\textbf{Question.} I simulate a model silicon melt at constant temperature and pressure with the Martyna--Tobias--Klein (MTK) equations. There are $N=$ 1001 atoms and the time step is 1 fs. What happens to the trajectory and to the sampled volume if I (1) double the time step, (2) halve the number of free coordinates, or (3) drop the $d/N_f$ term?

\textbf{Answer.} Doubling the step makes the phase error of a vibration about four times larger. Halving the coordinates doubles a small contraction per coordinate but leaves the total measure alone. Dropping the term breaks the measure and lowers the mean volume. All three follow from the structure of one step.

\subsection*{The step}

Let $a$ be the barostat velocity, with $\dot V=d\,aV$ in $d=3$ dimensions. The forces are smooth and sum to zero, and the centre of mass rests at the origin, so $N_f=d(N-1)$ coordinates and as many velocities are independent. With $c=1+d/N_f$, the particle equations without thermostat are
\begin{equation}
\dot r=v+a r,\qquad \dot v=F/m-c\,a v .
\end{equation}
The barostat, of mass $W$ and at external pressure $P$, obeys $W\dot a=G$ with
\begin{equation}
G=c\sum m v^2+\sum r\cdot F-dV\,\frac{\partial U}{\partial V}-dVP .
\end{equation}
This $G$ conserves $H=\sum mv^2/2+U+Wa^2/2+PV$.

With $a$ and $v$ frozen, the first equation has the flow $D(t)$; with $a$ and $F$ frozen, the second has the flow $K(t)$. Writing $\operatorname{sinhc}x=\sinh x/x$,
\begin{align}
D(t):\quad & r\to r e^{at}+t\,v\,e^{at/2}\operatorname{sinhc}(at/2),\qquad V\to Ve^{d\,at},\\
K(t):\quad & v\to v e^{-cat}+t\,\frac{F}{m}\,e^{-cat/2}\operatorname{sinhc}(cat/2).
\end{align}
Let $B(t)$ be the kick $a\to a+tG/W$. A step of length $h$ is
\begin{equation}
T(h/2)\,B(h/2)\,K(h/2)\,D(h)\,K(h/2)\,B(h/2)\,T(h/2).
\end{equation}
The Nos\'e--Hoover part $T(t)$ is itself symmetric: a kick of the thermostat velocity $\zeta$ over $t/2$, then $v\to ve^{-\zeta t}$, $a\to ae^{-\zeta t}$, $\xi\to\xi+\zeta t$, then the same kick rule again. The kicks solve $Q\dot\zeta=\sum mv^2+Wa^2-(N_f+1)k_BT$, where $Q$ is the thermostat mass.

The product is a palindrome of flows, so a step with $-h$ undoes a step with $h$. The global error then has even powers of $h$, and the method is second order.

Both $K$ factors and $D$ see the same $a$. Their Jacobian $J$ obeys
\begin{equation}
\ln J=-N_f\,c\,ah+N_f\,ah+d\,ah=0 .
\end{equation}
$B$ is a shear with unit Jacobian. In $T$, the scaling of $N_f+1$ velocities is offset by the weight $e^{(N_f+1)\xi}$. The step therefore preserves the MTK measure $e^{(N_f+1)\xi}\,dr\,dv\,dV\,da\,d\xi\,d\zeta$.

\subsection*{Change 1: time step from 1 to 2 fs}

\textit{Reasoning.} The leading error is proportional to $h^2$, so it should grow fourfold. The measure is preserved for either step.

\textit{Calculation.} Take one vibration with $F/m=-\omega^2r$, an assumed $\omega=$ 0.1 rad/fs and an assumed constant $a=$ 0.02 ps$^{-1}$, with the thermostat off. The matrix $M=K(h/2)D(h)K(h/2)$ acting on $(r,v)$ has $\det M=e^{(1-c)ah}$. Its eigenvalues are $e^{(1-c)ah/2\pm i\Omega h}$, and half its trace divided by $\sqrt{\det M}$ gives
\begin{equation}
\cos\Omega h=\cosh\frac{(1+c)ah}{2}-\frac{\omega^2h^2}{2}\operatorname{sinhc}\frac{ah}{2}\,\operatorname{sinhc}\frac{cah}{2}.
\end{equation}
The differential equations give $\Omega_0=\sqrt{\omega^2-(1+c)^2a^2/4}$ instead. For $a\to0$,
\begin{equation}
\Omega-\Omega_0=\frac{\omega^3h^2}{24}+O(h^4),
\end{equation}
so the computed vibration runs fast. With the assumed $a$, its phase lead after 1 ps is 0.0417 rad at the shorter step and 0.167 rad at the longer one, a ratio of 4.01.

The phase lead after 1 ps is plotted against the time step $h$ on logarithmic axes, together with the leading term $\omega^3h^2/24$ multiplied by the same time, for $\omega=$ 0.1 rad/fs, $a=$ 0.02 ps$^{-1}$ and $N=$ 1001. At both marked steps the full result lies on the straight line of the leading term, so doubling the step costs a factor of four. At much longer steps it rises above that line, and the error grows faster than $h^2$.

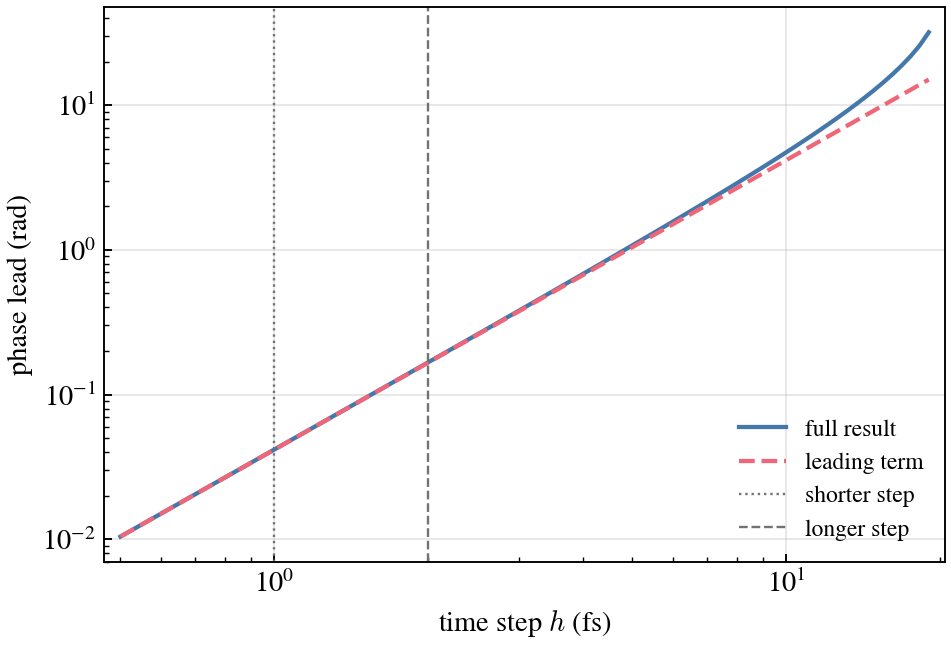

\subsection*{Change 2: from 1001 to 501 atoms}

\textit{Reasoning.} Since $c-1=1/(N-1)$, halving $N-1$ doubles the excess friction on each coordinate. Half as many coordinates feel it, so the sum stays the same.

\textit{Calculation.} In a time $t$ at constant $a$, an area in one $(r,v)$ plane is multiplied by $e^{-at/(N-1)}$. Over 1 ps the loss rises from 20.0 to 40.0 parts per million. The product over all $d(N-1)$ planes is $e^{-d\,at}$ in both cases, and the factor $e^{d\,at}$ from $V$ cancels it.

\subsection*{Change 3: $c=1$, in $G$ as well}

\textit{Reasoning.} In an expanding box the velocities now shrink too little, so phase-space volume grows with $V$. The preserved measure acquires a factor $1/V$, which favours small boxes: the mean volume falls.

\textit{Calculation.} Now $\ln J=d\,ah$ per step, which adds up to $\ln(V_{\rm end}/V_{\rm start})$. At the assumed $a$, phase-space volume grows by 6.18\% in 1 ps. $H$ is still conserved by the differential equations. For ergodic motion and $h\to0$, the old distribution is thus reweighted by $1/V$:
\begin{equation}
\langle V\rangle_{c=1}=\frac{\langle V\cdot V^{-1}\rangle}{\langle V^{-1}\rangle}=\frac{1}{\langle V^{-1}\rangle}\le\langle V\rangle ,
\end{equation}
by Jensen's inequality. For the size, assume a gamma distribution $p(V)\propto V^{k-1}e^{-V/\theta}$ with $k>1$. Its relative standard deviation is $s=k^{-1/2}$, and
\begin{equation}
\frac{\langle V\rangle_{c=1}}{\langle V\rangle}=1-\frac1k=1-s^2 .
\end{equation}
With an assumed $s=$ 2\%, the mean volume drops by 0.0400\%. Shortening the time step does not remove this shift, because it belongs to the altered equations of motion.